## Response of the post-yield slope: a Ni film on Si

**Question.** A (111)-textured Ni film on thick Si is stress-free at 500 K and is cooled in a furnace to 300 K. How does the slope of its stress–temperature curve beyond yield respond if (a) the hardening modulus doubles, (b) the texture becomes (100), (c) the substrate does not expand, (d) the yield stress doubles, or (e) the yield stress rises on cooling?

**Model.** The substrate imposes its thermal strain, and the film carries a uniform equibiaxial stress $\sigma$, positive in tension. Strains are small. Flow is rate-independent, conserves volume and obeys the von Mises criterion with flow stress $\sigma_y+H\bar\varepsilon_p$, where $H>0$ is the slope of uniaxial stress against *plastic* strain. Coefficients are independent of temperature, except $\sigma_y$ in (e).

An in-plane plastic strain $\varepsilon_p>0$ entails $-2\varepsilon_p$ along the normal. The equivalent plastic strain is therefore $\bar\varepsilon_p=\sqrt{\tfrac23(1+1+4)}\,\varepsilon_p=2\varepsilon_p$, while the von Mises stress equals $\sigma$. With biaxial modulus $M$, stress-free temperature $T_0$ and $\Delta\alpha=\alpha_{\rm film}-\alpha_{\rm substrate}$,

$$\frac{\sigma}{M}+\varepsilon_p=\Delta\alpha\,(T_0-T),\qquad \sigma=\sigma_y+2H\varepsilon_p. \tag{1}$$

Before yield, the first relation with $\varepsilon_p=0$ gives the slope $-\Delta\alpha M$. After yield, eliminating $\varepsilon_p$ gives

$$\frac{d\sigma}{dT}=-S,\qquad S=\Delta\alpha\,M\,\frac{2H}{2H+M}. \tag{2}$$

The ratio $r$ of plastic to elastic slope thus determines $H$:

$$r=\frac{2H}{2H+M},\qquad H=\frac{Mr}{2(1-r)}. \tag{3}$$

**Reference film.** For a cubic crystal,

$$M=\frac{6G\,(C_{11}+2C_{12})}{C_{11}+2C_{12}+4G},$$

with $G=C_{44}$ for (111) and $G=(C_{11}-C_{12})/2$ for (100). The compiled room-temperature values for Ni (Blaschke), $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa, give $M$ = 394 and 210 GPa, respectively. The compiled expansion coefficients (Kaye and Laby) are 13.4 ppm/K for Ni and 2.6 ppm/K for Si. We assume $H$ = 10 GPa and $\sigma_y$ = 300 MPa for both textures, so the plastic results are the model's. Then $r$ = 0.0483.

**Reasoning.** Equation (2) combines the stiffnesses $M$ and $2H$ in series, and

$$d\ln S=d\ln\Delta\alpha+(1-r)\,d\ln H+r\,d\ln M.$$

Since $r$ is small, $S$ is sensitive to $H$ and insensitive to $M$.

- (a) $S$ rises by a factor slightly below two.
- (b) The elastic slope nearly halves, but $S$ falls by just a few percent.
- (c) Both slopes rise in proportion to $\Delta\alpha$, by about a quarter, and $r$ is unchanged.
- (d) Equation (2) lacks $\sigma_y$, so $S$ is unchanged. The cooling needed for yield, $\sigma_y/(\Delta\alpha M)$, doubles.
- (e) Replace $\sigma_y$ in (1) by $\sigma_y+b(T_0-T)$, with $0<b<\Delta\alpha M-\sigma_y/(T_0-T_1)$ so that the film yields before the final temperature $T_1$. Elimination now adds $(1-r)b$ to $S$, with $r$ the reference value: the curve steepens by nearly $b$.

**Calculation.** For (e) we assume $b$ = 0.1 MPa/K. The film yields before 300 K in every case.

| Case | $\Delta\alpha M$ (MPa/K) | $S$ (MPa/K) | Change in $S$ (%) | Slope ratio |
|---|---|---|---|---|
| Reference | 4.26 | 0.206 | – | 0.0483 |
| (a) | 4.26 | 0.392 | +90.8 | 0.0921 |
| (b) | 2.26 | 0.197 | -4.1 | 0.0871 |
| (c) | 5.28 | 0.255 | +24.1 | 0.0483 |
| (d) | 4.26 | 0.206 | 0 | 0.0483 |
| (e) | 4.26 | 0.301 | +46.3 | 0.0706 |

In (d), the cooling needed for yield grows from 70.5 to 141 K. In (b), the slope ratio rises although $H$ is unchanged, so (3) requires the modulus of the actual texture. In (e), equation (3) returns an apparent modulus of 15.0 GPa instead of 10 GPa: it counts the thermal rise of the yield stress as strain hardening.

In every case the stress climbs steeply on cooling from 500 K and bends at yield onto a much flatter branch, which is steepest in (a). Cases (b) and (d) delay yield, but their plastic branches run nearly and exactly parallel, respectively, to that of the reference. The curves are $\sigma(T)$ from (1), each with one change from the (111) film on Si with $H$ = 10 GPa and $\sigma_y$ = 300 MPa; in (e), $b$ = 0.1 MPa/K.

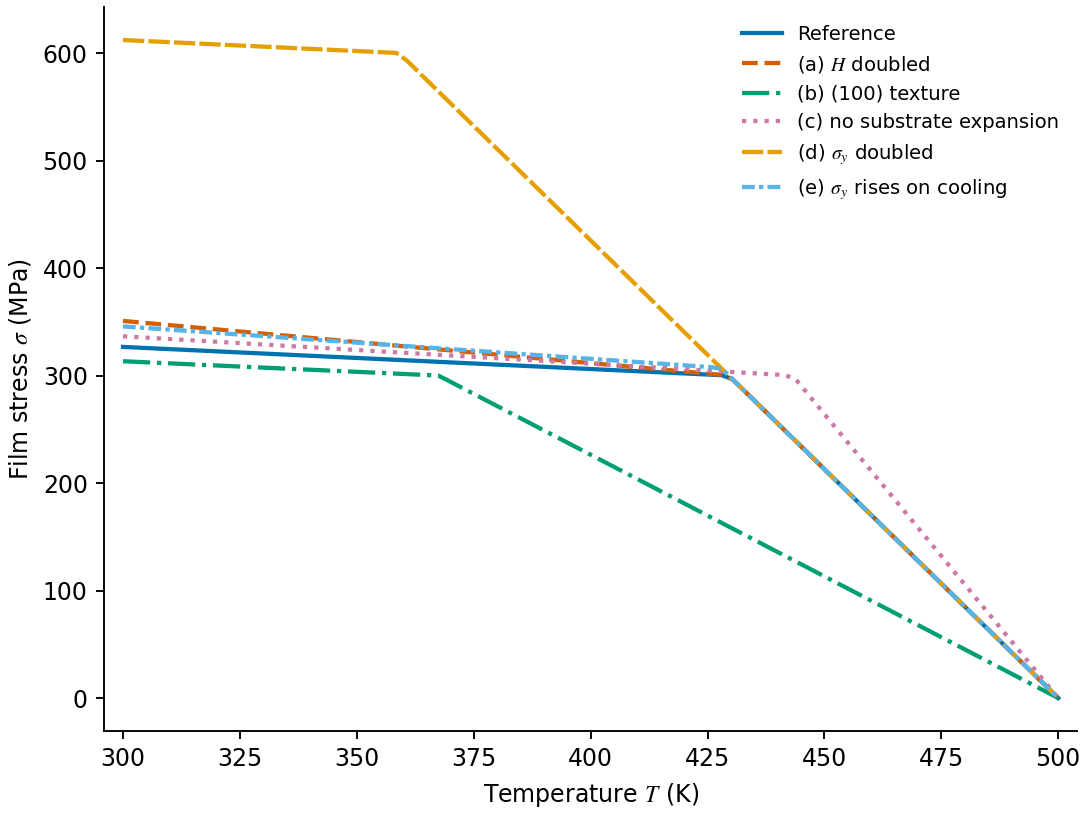

